\section*{Admittance step of a majority-carrier level: gold acceptor in n-type silicon}

\subsection*{Statement}

A reverse-biased contact of area $A$ on n-type silicon has the depletion width $W$. The silicon contains ionised shallow donors of uniform density $N_D$ and a gold acceptor level of uniform density $N_T$. In the neutral bulk the acceptors are filled, so the free-electron density there is $N=N_D-N_T$. The Fermi level crosses the acceptor level at $x_1=W-\lambda$, with $x$ counted from the contact. Signals vary as $e^{i\omega t}$, the admittance is $Y=G+i\omega C$, and $C^*=Y/(i\omega)=C-iG/\omega$. With $q>0$ the elementary charge, $e_n$ the emission rate and $u=\omega/e_n$, to first order in $N_T/N$,
\begin{equation}
C^*=C_\infty+\Delta C\,H(u),\qquad C_\infty=\frac{\varepsilon A}{W},\qquad \frac{\Delta C}{C_\infty}=\frac{N_T}{N}\,\frac{\lambda}{W},
\end{equation}
\begin{equation}
H(u)=\frac{\ln(1+iu)}{iu}=\frac{\arctan u}{u}-i\,\frac{\ln(1+u^2)}{2u}.
\end{equation}
The peak of $G/\omega$ lies at $\omega=u_p e_n$ and has the height $h_p\,\Delta C$, with $u_p=1.98$ and $h_p=0.402$.

If dopant freeze-out instead leaves a neutral layer of low conductivity $\sigma$ behind the depletion layer, in a film of total thickness $t$, then
\begin{equation}
C^*=\frac{\varepsilon A}{t}+\frac{\varepsilon A/W-\varepsilon A/t}{1+i\omega/\omega_d},\qquad \omega_d=\frac{\sigma}{\varepsilon}\,\frac{W}{t}.
\end{equation}
This is a Debye step down to the geometric capacitance. Its $G/\omega$ peak is half the step and lies at $\omega_d$.

\textbf{Premises for the level.} The depletion approximation holds. The level exchanges electrons with the conduction band alone, and free electrons follow the signal with a flat quasi-Fermi level. No current crosses the contact. The signal is small against $kT/q$, and the zone in which the occupancy changes is thin against $\lambda$ and lies inside the depletion layer.

\subsection*{Proof}

\textbf{Local response.} The occupancy $f$ obeys $\dot f=c_n n(1-f)-e_n f$, where $c_n$ is the capture coefficient. Its stationary value is $f_0=c_n n/(c_n n+e_n)$. A potential change $\delta\psi$ gives $\delta n=n\,q\,\delta\psi/kT$, hence
\begin{equation}
\delta f=\frac{q\,\delta\psi}{kT}\,\frac{f_0(1-f_0)}{1+i\omega(1-f_0)/e_n}.
\end{equation}
The local relaxation rate is $e_n+c_n n=e_n/(1-f_0)$, which is $2e_n$ at the crossing, where $f_0=1/2$.

\textbf{Sum over the zone.} Since $f_0(1-f_0)q/kT=df_0/d\psi$, integration over $x$ with constant field magnitude $F_1=d\psi/dx$ and constant $\delta\psi(x_1)$ gives
\begin{equation}
\int\delta f\,dx=\frac{\delta\psi(x_1)}{F_1}\int_0^1\frac{df_0}{1+iu(1-f_0)}=\frac{\delta\psi(x_1)}{F_1}\,H(u).
\end{equation}

\textbf{Electrostatics.} Between $x_1$ and $W$ the charge density is $qN$, so $F_1=qN\lambda/\varepsilon$. Let $\delta Q_e$ be the charge per area added at the depletion edge. Then $\delta\psi(x_1)=-\lambda\,\delta Q_e/\varepsilon$, and the charge per area added on the level is
\begin{equation}
\delta Q_t=-qN_T\int\delta f\,dx=\frac{N_T}{N}\,H\,\delta Q_e.
\end{equation}
The contact potential changes by $-(W\delta Q_e+x_1\delta Q_t)/\varepsilon$, and the contact carries the charge $-(\delta Q_e+\delta Q_t)$ per area. With $r=N_T/N$,
\begin{equation}
C^*=\frac{\varepsilon A}{W}\,\frac{1+rH}{1+rH(1-\lambda/W)}.
\end{equation}
The term linear in $r$ is the stated step.

\textbf{Peak.} Setting the derivative of $\ln(1+u^2)/(2u)$ to zero gives $\ln(1+u^2)=2u^2/(1+u^2)$. The positive root is $u_p$, and $h_p=u_p/(1+u_p^2)$.

\textbf{Freeze-out.} The depletion layer is in series with a neutral layer of thickness $t-W$ and complex permittivity $\varepsilon+\sigma/(i\omega)$:
\begin{equation}
\frac{1}{C^*}=\frac{W}{\varepsilon A}+\frac{t-W}{A\,[\varepsilon+\sigma/(i\omega)]}.
\end{equation}
Inversion yields the stated Debye form.

\subsection*{Inverse problem}

The following data are made for this exercise and rounded as readings are. The $G/\omega$ peak of a gold-doped n-type silicon diode lies at the frequency $f_p$:

\begin{center}
\begin{tabular}{lccc}
$T$ (K) & 300 & 320 & 340\\
$f_p$ (Hz) & 16.2 & 66.8 & 242
\end{tabular}
\end{center}

Each $f_p$ has a relative standard error $s_f$ of 3\%. At $T_0=300$ K the readings are $C_\infty=40.7\pm0.1$ pF, $\Delta C=0.188\pm0.002$ pF and a $G/\omega$ peak of $0.075\pm0.002$ pF. The area is 1 mm$^2$, and $N=10^{15}\ \mathrm{cm^{-3}}$ with a relative standard error of 3\%. All errors are independent; $T$ and $A$ are taken as error-free.

The relative permittivity is 11.7 at 300 K (compiled value, Ioffe Institute). The model assumes a conduction-band density of states $N_c=3 \times 10^{19}\ \mathrm{cm^{-3}}$ at $T_0$, with $N_c\propto T^{3/2}$, $c_n\propto T^{1/2}$, a degeneracy factor of one and a constant level depth $E_a$ below the conduction band.

Find $E_a$, $c_n(T_0)$ and $N_T$ with their errors, and decide between the level and the freeze-out circuit.

\subsection*{Solution}

\textbf{Which mechanism.} The ratio of peak to step is $0.399\pm0.0115$. It differs from $h_p$ by less than one standard error and from the Debye value $1/2$ by 8.8 standard errors. Of the two models, the data select the level.

The peak of the level is lower than the Debye peak and falls off more slowly towards high frequencies, and the reading at $T_0=300$ K lies close to the top of the level's curve. Plotted is $G/\omega$ divided by the capacitance step of each model, against the frequency divided by that of the respective peak, $u_pe_n$ for the level and $\omega_d$ for freeze-out. In these variables neither curve has a free parameter.

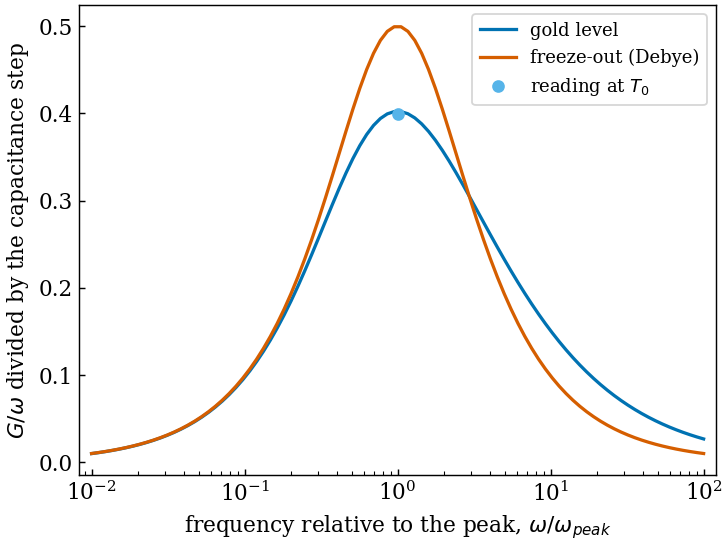

\textbf{Depth and capture.} Detailed balance gives $e_n=c_nN_c\,e^{-E_a/kT}$. With $K=c_n(T_0)N_c(T_0)$ and $x_i=1/(kT_i)$,
\begin{equation}
y_i=\ln\!\left[\frac{2\pi f_{p,i}}{u_p}\,\frac{T_0^2}{T_i^2}\right]=\ln K-E_a x_i ,
\end{equation}
where rates are expressed in s$^{-1}$ inside the logarithm. Least squares, with bars for means and $S=\sum_i(x_i-\bar x)^2$, gives
\begin{equation}
E_a=-\frac1S\sum_i(x_i-\bar x)\,y_i,\qquad \ln K=\bar y+E_a\bar x .
\end{equation}
An error $\delta f_p/f_p$ shifts $y_i$ by the same amount to first order. The errors of $\bar y$ and $E_a$ are uncorrelated, so
\begin{equation}
s_E=\frac{s_f}{\sqrt S},\qquad s_{\ln K}=s_f\sqrt{\frac13+\frac{\bar x^2}{S}} .
\end{equation}
The results are $E_a=0.539$ eV with $s_E=9.3$ meV, and $c_n(T_0)=1.94 \times 10^{-9}\ \mathrm{cm^3\,s^{-1}}$ with a standard error of 0.34 in its logarithm. The extrapolation to $1/T=0$ enlarges the error of $c_n$.

\textbf{Density.} In the bulk the Fermi level lies above the acceptor level by $\Phi=E_a-kT_0\ln(N_c/N)$. The band bending between $x_1$ and $W$ equals $\Phi/q=qN\lambda^2/(2\varepsilon)$, whence
\begin{equation}
\lambda=\sqrt{\frac{2\varepsilon\Phi}{q^2N}},\qquad N_T=N\,\frac{\Delta C}{C_\infty}\,\frac{W}{\lambda}=\frac{N\,\Delta C\,\varepsilon A}{C_\infty^2\,\lambda}.
\end{equation}
Here $\Phi=0.273$ eV, $\lambda=0.594$ $\mu$m and $W=2.55$ $\mu$m, so that $N_T=1.98 \times 10^{13}\ \mathrm{cm^{-3}}$.

\textbf{Error of the density.} Differentiating the logarithm, with $\delta\Phi=\delta E_a+kT_0\,\delta N/N$, gives
\begin{equation}
\frac{\delta N_T}{N_T}=\frac{\delta\Delta C}{\Delta C}-2\,\frac{\delta C_\infty}{C_\infty}+\left(\frac32-\frac{kT_0}{2\Phi}\right)\frac{\delta N}{N}-\frac{\delta E_a}{2\Phi}.
\end{equation}
The four terms have standard errors of 1.1\%, 0.49\%, 4.4\% and 1.7\%. Added in quadrature they give 4.8\%, with the largest part from $N$.

A small relative change of the assumed $N_c$ changes $N_T$ by $kT_0/(2\Phi)=0.047$ times that amount. Solving the unexpanded expression for $C^*$ at $H=1$ gives
\begin{equation}
\frac{N_T}{N}=\frac{\Delta C/C_\infty}{\lambda/W-(\Delta C/C_\infty)(1-\lambda/W)},
\end{equation}
that is, $N_T=2.01 \times 10^{13}\ \mathrm{cm^{-3}}$. The shift from the first-order value is smaller than the standard error.